\section{Slowing of tin ions by elastic collisions in hydrogen}

\subsection*{Problem}

Tin ions leave an extreme-ultraviolet source plasma and enter a uniform hydrogen buffer gas. Every ion starts with the kinetic energy $E_0=1\,\mathrm{keV}$ and moves along the $z$ axis. The gas has the pressure $p=100\,\mathrm{Pa}$ and the temperature $T=300\,\mathrm{K}$. The ions are followed over a path length $L=20\,\mathrm{cm}$, measured along their trajectories. The masses are $M=118.71\,\mathrm{amu}$ for the ion and $m=2.016\,\mathrm{amu}$ for the hydrogen molecule.

The following model is used.
\begin{itemize}
\item Collisions are binary and elastic. The molecule is treated as a particle without internal excitation, and no force acts on the ion between collisions.
\item Scattering is isotropic in the centre-of-mass frame, with an assumed total cross-section $\sigma=0.02\,\mathrm{nm^2}$ that does not depend on energy.
\item The gas is cold: each molecule is at rest before it is struck. The temperature enters through the number density, which follows from the ideal-gas law. The positions of the molecules are uncorrelated.
\end{itemize}

Find
\begin{enumerate}
\item[(a)] the mean ion energy after the path length $L$;
\item[(b)] the standard deviation of the ion energy there;
\item[(c)] the mean advance of the ions along $z$ during this path;
\item[(d)] the pressure that would halve the mean energy found in (a), at the same $T$ and $L$.
\end{enumerate}

\subsection*{Solution}

\paragraph{Energy loss in one collision.}
Let the ion have the velocity $v\mathbf e$ before the collision, where $\mathbf e$ is a unit vector. The molecule is at rest, so the centre of mass moves with the velocity $Mv\mathbf e/(M+m)$. In the centre-of-mass frame the ion has the speed $mv/(M+m)$. An elastic collision keeps this speed and turns the velocity into a new direction $\mathbf n$. Back in the laboratory frame, the ion velocity is
\begin{equation}
\mathbf v'=\frac{v}{M+m}\left(M\mathbf e+m\mathbf n\right).
\label{eq:velocity}
\end{equation}
With $c=\mathbf e\cdot\mathbf n$, the square of this velocity gives the ratio of the ion energies after and before the collision:
\begin{equation}
\frac{E'}{E}=\frac{M^2+m^2+2Mmc}{(M+m)^2}
=1-\frac{\kappa}{2}(1-c),
\qquad
\kappa=\frac{4mM}{(M+m)^2}.
\label{eq:ratio}
\end{equation}
The fractional loss runs from zero at $c=1$ to $\kappa$ at $c=-1$.

For isotropic scattering, equal intervals of $c$ between $-1$ and $1$ are equally probable, so the probability density of $c$ is $1/2$. The mean ratio is therefore
\begin{equation}
\left\langle\frac{E'}{E}\right\rangle
=\frac12\int_{-1}^{1}\left[1-\frac{\kappa}{2}(1-c)\right]dc
=1-\frac{\kappa}{2}.
\label{eq:meanratio}
\end{equation}
The mean fractional loss per collision is half of the largest one:
\begin{equation}
\frac{\kappa}{2}=\frac{2mM}{(M+m)^2}
=\frac{2(2.016\,\mathrm{amu})(118.71\,\mathrm{amu})}
{(118.71\,\mathrm{amu}+2.016\,\mathrm{amu})^2}
=0.03284.
\label{eq:loss}
\end{equation}

\paragraph{Mean energy along the path.}
Let $n$ be the number density of the molecules. In a path element $dx$ an ion collides with the probability $n\sigma\,dx$. Because $\sigma$ is constant, this probability is the same for every ion, whatever its energy. A collision removes on average the fraction $\kappa/2$ of the energy that the ion has at that point. Averaging over all ions gives
\begin{equation}
\frac{d\langle E\rangle}{dx}=-n\sigma\,\frac{\kappa}{2}\,\langle E\rangle .
\label{eq:ode}
\end{equation}
With $\langle E\rangle=E_0$ at $x=0$, the solution is
\begin{equation}
\langle E(x)\rangle
=E_0\exp\left[-\frac{2mM}{(M+m)^2}\,n\sigma x\right].
\label{eq:result}
\end{equation}

The same result follows from counting collisions. The number $j$ of collisions in the path $x$ has a Poisson distribution with the mean $N=n\sigma x$. Successive scattering directions are independent in the centre-of-mass frame, so $j$ collisions multiply the mean energy by $(1-\kappa/2)^j$. Hence
\begin{equation}
\frac{\langle E(x)\rangle}{E_0}
=\sum_{j=0}^{\infty}e^{-N}\frac{N^j}{j!}
\left(1-\frac{\kappa}{2}\right)^j
=e^{-N\kappa/2},
\label{eq:poisson}
\end{equation}
which agrees with equation (\ref{eq:result}). The exponential form thus holds for any mass ratio under the stated premises; it does not require a small loss per collision.

\paragraph{(a) Mean energy after the path $L$.}
The ideal-gas law gives the number density
\begin{equation}
n=\frac{p}{k_{\mathrm B}T}
=\frac{100\,\mathrm{Pa}}
{(1.381 \times 10^{-23}\,\mathrm{J\,K^{-1}})(300\,\mathrm{K})}
=2.41 \times 10^{22}\,\mathrm{m^{-3}}.
\label{eq:density}
\end{equation}
In SI units the cross-section is $\sigma=2.00 \times 10^{-20}\,\mathrm{m^2}$ and the path length is $L=0.200\,\mathrm{m}$. The mean number of collisions is
\begin{equation}
N=n\sigma L
=(2.41 \times 10^{22}\,\mathrm{m^{-3}})
(2.00 \times 10^{-20}\,\mathrm{m^2})
(0.200\,\mathrm{m})
=96.6.
\label{eq:number}
\end{equation}
The exponent in equation (\ref{eq:result}) has the magnitude $N\kappa/2=3.17$, and the mean energy becomes
\begin{equation}
\langle E(L)\rangle
=(1\,\mathrm{keV})\,e^{-3.17}
=41.9\,\mathrm{eV}.
\label{eq:exit}
\end{equation}
The path over which the mean energy falls by a factor $e$ is
\begin{equation}
\ell=\frac{2}{\kappa n\sigma}
=\frac{L}{N\kappa/2}
=\frac{20\,\mathrm{cm}}{3.17}
=6.31\,\mathrm{cm}.
\label{eq:length}
\end{equation}

The premise of a cold gas can be compared with the stated temperature. An ion with the mean energy of equation (\ref{eq:exit}) has the speed
\begin{equation}
v_L=\sqrt{\frac{2\langle E(L)\rangle}{M}}
=8.26\,\mathrm{km\,s^{-1}},
\label{eq:ionspeed}
\end{equation}
whereas the root-mean-square speed of the molecules in thermal equilibrium is
\begin{equation}
w=\sqrt{\frac{3k_{\mathrm B}T}{m}}
=1.93\,\mathrm{km\,s^{-1}}.
\label{eq:gasspeed}
\end{equation}
Their ratio is $v_L/w=4.29$, so an ion with the mean final energy is still more than four times as fast as a molecule with the speed $w$.

\paragraph{(b) Spread of the energy.}
The mean of the squared energy ratio in one collision is
\begin{equation}
\left\langle\left(\frac{E'}{E}\right)^2\right\rangle
=\frac12\int_{-1}^{1}\left[1-\frac{\kappa}{2}(1-c)\right]^2dc
=1-\kappa+\frac{\kappa^2}{3}.
\label{eq:second}
\end{equation}
The argument that led to equation (\ref{eq:ode}) applies to $\langle E^2\rangle$ as well. Each collision now removes on average the fraction $\kappa-\kappa^2/3$ of the squared energy, so
\begin{equation}
\langle E(L)^2\rangle
=E_0^2\exp\left[-N\left(\kappa-\frac{\kappa^2}{3}\right)\right].
\label{eq:square}
\end{equation}
Division by $\langle E(L)\rangle^2=E_0^2e^{-N\kappa}$ cancels the term linear in $\kappa$. The standard deviation $\Delta E$ therefore obeys
\begin{equation}
\frac{\Delta E}{\langle E(L)\rangle}
=\sqrt{e^{N\kappa^2/3}-1}.
\label{eq:spread}
\end{equation}
Here $\kappa=0.06568$ and $N\kappa^2/3=0.139$. The relative standard deviation is $0.386$, which gives
\begin{equation}
\Delta E=0.386\times41.9\,\mathrm{eV}
=16.2\,\mathrm{eV}.
\label{eq:spreadnumber}
\end{equation}
The ions start with one energy and end with a distribution, because both the number of collisions and the loss in each collision vary from ion to ion.

Equations (\ref{eq:result}) and (\ref{eq:spread}), applied to every path length $x$ up to $20\,\mathrm{cm}$, give the mean energy and the energies one standard deviation above and below it, plotted on a logarithmic scale for $p=100\,\mathrm{Pa}$, $T=300\,\mathrm{K}$ and $\sigma=0.02\,\mathrm{nm^2}$. The mean falls along a straight line, as an exponential must. The outer curves move apart on this scale, since the spread grows relative to the mean.

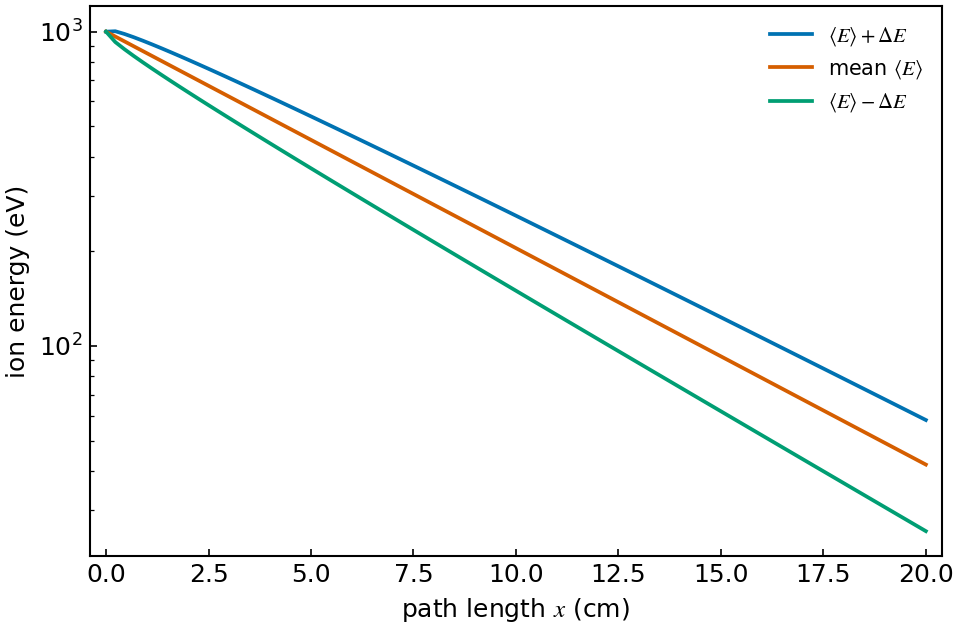

\paragraph{(c) Mean advance along the initial direction.}
Equation (\ref{eq:result}) contains the path length. To relate it to the advance along $z$, let $\theta$ be the laboratory deflection angle in one collision and let $r=m/M$, which is less than one. Equation (\ref{eq:velocity}) gives
\begin{equation}
\cos\theta=\frac{1+rc}{\sqrt{1+r^2+2rc}}.
\label{eq:cosine}
\end{equation}
The substitution $q=\sqrt{1+r^2+2rc}$ implies $dc=q\,dq/r$ and $1+rc=(q^2+1-r^2)/2$. Since $r<1$, the limits are $1-r$ and $1+r$, and the mean is
\begin{equation}
\langle\cos\theta\rangle
=\frac{1}{4r}\int_{1-r}^{1+r}\left(q^2+1-r^2\right)dq
=1-\frac{r^2}{3}.
\label{eq:meancosine}
\end{equation}

The azimuth of the deflection is uniformly distributed, so the components perpendicular to the old direction average to zero. One collision thus multiplies the mean direction vector by $\langle\cos\theta\rangle$. If $u_z$ is the $z$ component of the unit vector along the ion velocity, then
\begin{equation}
\frac{d\langle u_z\rangle}{dx}
=-n\sigma\,\frac{r^2}{3}\,\langle u_z\rangle,
\qquad
\langle u_z(x)\rangle=\exp\left(-\frac{n\sigma r^2x}{3}\right).
\label{eq:direction}
\end{equation}
Since $dz=u_z\,dx$, integration over the path gives the mean advance
\begin{equation}
\langle z(L)\rangle
=\int_0^L\langle u_z(x)\rangle\,dx
=L\,\frac{1-e^{-b}}{b},
\qquad
b=\frac{Nr^2}{3}.
\label{eq:advance}
\end{equation}
The mass ratio is $r=0.0170$ and hence $b=0.00928$. The mean advance is
\begin{equation}
\langle z(L)\rangle
=(20\,\mathrm{cm})\,\frac{1-e^{-0.00928}}{0.00928}
=19.91\,\mathrm{cm}.
\label{eq:advancenumber}
\end{equation}
It falls short of the path length by $0.926\,\mathrm{mm}$. In this model the ions lose most of their energy while their mean advance stays within one per cent of the path length.

\paragraph{(d) Pressure for half the mean energy.}
With $n=p/(k_{\mathrm B}T)$, the exponent in equation (\ref{eq:result}) is proportional to the pressure. Halving the mean final energy requires the exponent to grow in magnitude by $\ln2$. The new pressure $p'$ is therefore
\begin{equation}
p'=p+\frac{k_{\mathrm B}T\ln2}{(\kappa/2)\sigma L}
=p\left(1+\frac{\ln2}{N\kappa/2}\right).
\label{eq:pressure}
\end{equation}
The numbers give
\begin{equation}
p'=(100\,\mathrm{Pa})
\left(1+\frac{\ln2}{3.17}\right)
=122\,\mathrm{Pa}.
\label{eq:pressurenumber}
\end{equation}
At this pressure the mean energy after the same path is $21.0\,\mathrm{eV}$.

\subsection*{Results}

For the assumed cross-section, the model gives
\begin{itemize}
\item[(a)] a mean final energy of $41.9\,\mathrm{eV}$;
\item[(b)] a standard deviation of $16.2\,\mathrm{eV}$;
\item[(c)] a mean advance of $19.91\,\mathrm{cm}$ along $z$;
\item[(d)] a pressure of $122\,\mathrm{Pa}$ for half the mean final energy.
\end{itemize}